Question: How many bits does a column converter need for a given read-noise penalty?

I am sizing the column converter for a model phone pixel with a full well F = 6000 e⁻ and a read noise s = 1.5 e⁻ rms. Quantisation may raise the total noise from s to at most (1 + ε)s, and I allow ε = 10%. If I add q²/12 to s², where q is the converter step in electrons, I get

q ≤ s √(12[(1 + ε)² − 1]),

and from that at least log₂(F/q) bits. But the rounding error is a fixed function of the converter's input, and that input contains the noise. Why may I add the two as if they were independent? Is there a model small enough to solve by hand that shows it, and how many bits does my pixel need?

Answer

Your bound is necessary and sufficient when the squared error is averaged over the position of the signal within a step and that position is uniformly distributed. Your pixel then needs 12 bits. A model with two noise values and three output codes gives s² + q²/12 without approximation, and it also shows what happens at one fixed position, where the sum rule can fail.

1. Premises

Refer all voltages to the pixel through a constant conversion gain, so that they are measured in electrons. Let x be the noise-free input, the collected charge plus the analogue offset of pixel and column. The offset need not be a whole number of electrons, so x is continuous. The converter sees y = x + n, where n is the read noise. Assume the following.

(a) The noise n has mean zero and variance s², and it is independent of x.

(b) The converter has equal steps q and does not clip. It returns the code k when (k − ½)q ≤ y < (k + ½)q, and the reading is Q = kq.

(c) Over the ensemble of pixels and columns, the position of x within a step is uniformly distributed. Offsets spread evenly over one step, independently of the charge, satisfy this.

The error of a reading is D = Q − x. Shifting x by q shifts Q by q and leaves D unchanged, so it is enough to consider −q/2 ≤ x < q/2.

At fixed x, call the mean of D over the noise b(x), its variance v(x), and its mean square M(x) = v(x) + b(x)². The variance v is the temporal noise, the scatter between repeated readings. The bias b is the same in every frame with the same x, so it is a fixed pattern, and it remains after the analogue offset has been subtracted. With ⟨…⟩ for the average over x, define the total noise σ by

σ² = ⟨M⟩ = ⟨v⟩ + ⟨b²⟩.     (1)

2. The smallest model

A noise with zero mean and nonzero variance needs at least two values. Take n = +s and n = −s, each with probability ½.

As x runs over one step, the inputs y extend over a width q + 2s. Two codes cover a width 2q, which requires q ≥ 2s. Three codes cover 3q, which requires q ≥ s. The step for your budget will turn out to lie between s and 2s, so three codes is the smallest number that serves. The model therefore has the codes −1, 0 and +1, thresholds at ±q/2, and the range

s ≤ q ≤ 2s.

Put a = s − q/2, which lies between 0 and q/2 in this range. The input x + s reaches the upper threshold when x ≥ −a. The input x − s falls below the lower threshold when x < a. The step splits into three regions, and in each the converter returns one of two equally likely codes:

region | code for −s | code for +s | bias b | variance v
−q/2 ≤ x < −a | −1 | 0 | −q/2 − x | q²/4
−a ≤ x < a | −1 | +1 | −x | q²
a ≤ x < q/2 | 0 | +1 | q/2 − x | q²/4

The bias is the midpoint of the two readings minus x, and the variance is the square of half their difference. The bias is odd in x, so the mean error of the ensemble is zero and σ is its standard deviation.

The middle region takes up a fraction 2a/q of the step. The temporal part is therefore

⟨v⟩ = (2a/q) q² + (1 − 2a/q) q²/4 = q²/4 + 3aq/2.     (2)

For the fixed-pattern part, integrate x² from 0 to a and (q/2 − x)² from a to q/2, double the sum for negative x, and divide by q:

⟨b²⟩ = (2/(3q)) [a³ + (q/2 − a)³] = q²/12 − aq/2 + a².     (3)

Adding (2) and (3) gives q²/3 + aq + a², which is q²/12 + (a + q/2)². Since a + q/2 = s,

σ² = s² + q²/12.     (4)

Written in terms of s and q, each of the two parts contains a term proportional to sq: +3sq/2 in (2) and −3sq/2 in (3). These cancel in the sum. The rounding error was a fixed function of y throughout the calculation.

3. From the penalty to the step and the bits

By (4), the requirement σ ≤ (1 + ε)s is equivalent to q²/12 ≤ [(1 + ε)² − 1]s², that is, to

q ≤ q_max = s √(12[(1 + ε)² − 1]).     (5)

An N-bit converter has 2^N codes and spans 2^N q. To hold the full well without clipping it needs 2^N q ≥ F. Together with (5), and with (1 + ε)² − 1 = ε(2 + ε), this gives

N ≥ log₂(F/q_max) = log₂(F/s) − ½ log₂[12ε(2 + ε)].     (6)

The first term is the pixel's dynamic range in bits, and the second is the adjustment for the noise budget. The adjustment vanishes when q_max = s, which is at ε = √(13/12) − 1 = 4.08%. A tighter budget puts the bound above the dynamic range in bits, and a looser one puts it below.

For your pixel, q_max = 1.59 s = 2.38 e⁻, which is inside the range of the three-code model. At this step a = 0.309 e⁻, and the middle region takes up 26.0% of the step. Equations (2) and (3) give a temporal noise of 1.588 e⁻ and a fixed pattern of 0.447 e⁻ rms. Their sum in quadrature is 1.650 e⁻, which is (1 + ε)s.

Equation (6) reads

N ≥ 11.97 − 0.67 = 11.30.

Since N is a whole number, you need at least 12 bits. With that many bits any step from F/2^N = 1.46 e⁻ up to 2.38 e⁻ covers the well and meets the budget. At the largest step the span is 9753 e⁻, which leaves 3753 e⁻ for the margins that noise and offsets need below zero and above the full well.

4. Comparison with the general statement

Now let n have any distribution allowed by (a), let q/s be arbitrary, and use as many codes as (b) requires. Write

D = n + u(x + n), where u(y) = Q(y) − y.

The rounding error u is a sawtooth of period q, equal to −y for −q/2 ≤ y < q/2.

Hold n fixed and average over x first. By (c), the argument x + n runs uniformly over one full period of the sawtooth, wherever n has shifted it. So u is uniformly distributed between −q/2 and q/2, with

⟨u⟩ = 0 and ⟨u²⟩ = (1/q) · 2(q/2)³/3 = q²/12.

This distribution is the same for every n. In the ensemble, u is therefore independent of n, although it is a function of x + n. That answers your first question: the independence comes from the uniform position x.

At fixed n it follows that ⟨D²⟩ = n² + 2n⟨u⟩ + q²/12 = n² + q²/12. Averaging over n gives s² + q²/12, which is (4) again. Hence (4), (5) and (6) hold under (a) to (c) for every noise distribution and every ratio q/s. The two-valued model reproduces the general total because that total depends on the noise through its variance alone.

The same argument covers an illuminated pixel with mean charge S. Let x contain the mean charge, and count an independent Poisson fluctuation of the charge as part of n. Then s² is replaced by s² + S in (5). At half the full well, the same relative penalty would allow a step of 87.0 e⁻. The allowed step grows with S, so for a converter with equal steps the dark pixel sets the limit.

5. One fixed position within the step

Without (c), the error is described by M(x), and that depends on the shape of the noise distribution.

In the three-code model the table gives M = q² at the centre of a step and M = q²/4 at its edge. At q = q_max the rms errors there are 2.38 e⁻ and 1.19 e⁻. The first exceeds your budget, and the second is smaller than s itself. The largest value of M cannot be less than its average, so (5) remains necessary if you demand the budget at every x. This example shows that it is then no longer sufficient.

For comparison, assume Gaussian noise with the same s and a staircase of codes without ends. The Fourier series of the sawtooth and of its square are

u(y) = (q/π) Σ (−1)ᵐ sin(2πmy/q)/m,

u(y)² = q²/12 + (q²/π²) Σ (−1)ᵐ cos(2πmy/q)/m²,

with all sums over m = 1, 2, 3, … . Averaging over the Gaussian noise replaces y by x and multiplies the m-th harmonic by

gₘ = exp(−2π²m²s²/q²).

Since n has mean zero, the bias is the noise average of u:

b(x) = (q/π) Σ (−1)ᵐ gₘ sin(2πmx/q)/m,

⟨b²⟩ = (q²/(2π²)) Σ gₘ²/m².     (7)

For the cross term, note that the Gaussian density p obeys n p(n) = −s² p′(n). Differentiating b(x) = ∫ u(y) p(y − x) dy with respect to x then shows that the noise average of nu is s² db/dx. Collecting the averages of n², 2nu and u²,

M(x) = s² + q²/12 + Σ (−1)ᵐ gₘ [4s² + q²/(π²m²)] cos(2πmx/q).     (8)

Each cosine averages to zero over a step, which returns (4). At the edge of a step every term of the sum is positive and takes its largest value. The worst position therefore has M = s² + q²/12 + Δ, with

Δ = Σ gₘ [4s² + q²/(π²m²)],     (9)

and at no position does M differ from s² + q²/12 by more than Δ.

At q = q_max the two noise models compare as follows, with all entries rms values in e⁻:

quantity | two-valued noise | Gaussian noise
temporal part | 1.588 | 1.650
fixed pattern | 0.447 | 2.12 × 10⁻⁴
total σ | 1.650 | 1.650

The Gaussian fixed pattern comes from (7), and the temporal part then follows from (1) and (4). The totals agree, while the division into temporal noise and fixed pattern differs. For Gaussian noise at this step, (9) gives a penalty of 10.08% at the worst position, against 10% for the ensemble.

6. The bit depths for your pixel

Take q = F/2^N, the smallest step that covers the well. The ensemble penalty is σ/s − 1 from (4). The last column is √(s² + q²/12 + Δ)/s − 1, the penalty at the worst position for Gaussian noise.

N | q (e⁻) | σ (e⁻) | ensemble penalty | worst position
10 | 5.86 | 2.26 | 50.7% | 95.4%
11 | 2.93 | 1.72 | 14.8% | 15.9%
12 | 1.46 | 1.56 | 3.90% | 3.90%
13 | 0.732 | 1.51 | 0.989% | 0.989%

With 11 bits the ensemble penalty exceeds your 10% for any noise distribution allowed by (a). With Gaussian noise no choice of offset rescues it, because M ≥ s² + q²/12 − Δ keeps the penalty at or above 13.7% at every position. With 12 bits the ensemble penalty is 3.90%, and with Gaussian noise the budget is met at every position within the step as well.

The ensemble penalty falls with the bit depth and crosses your budget of 10% at N = 11.30, while the penalties at the edge and the centre of a step lie far apart for coarse steps and have almost merged with it at the crossing. The curves treat N as continuous, with q = F/2^N, F = 6000 e⁻ and s = 1.5 e⁻. The ensemble curve follows from (4), and the other two from (8) for Gaussian noise.

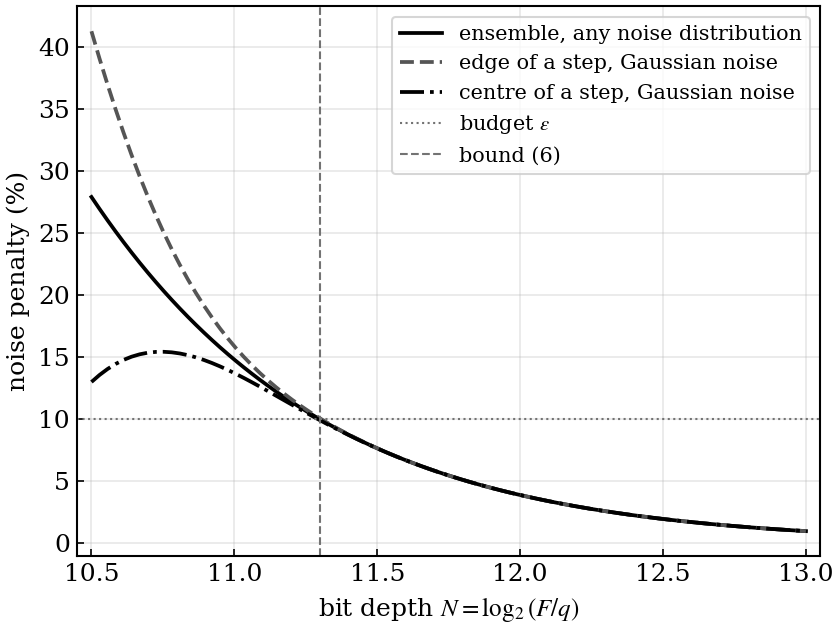

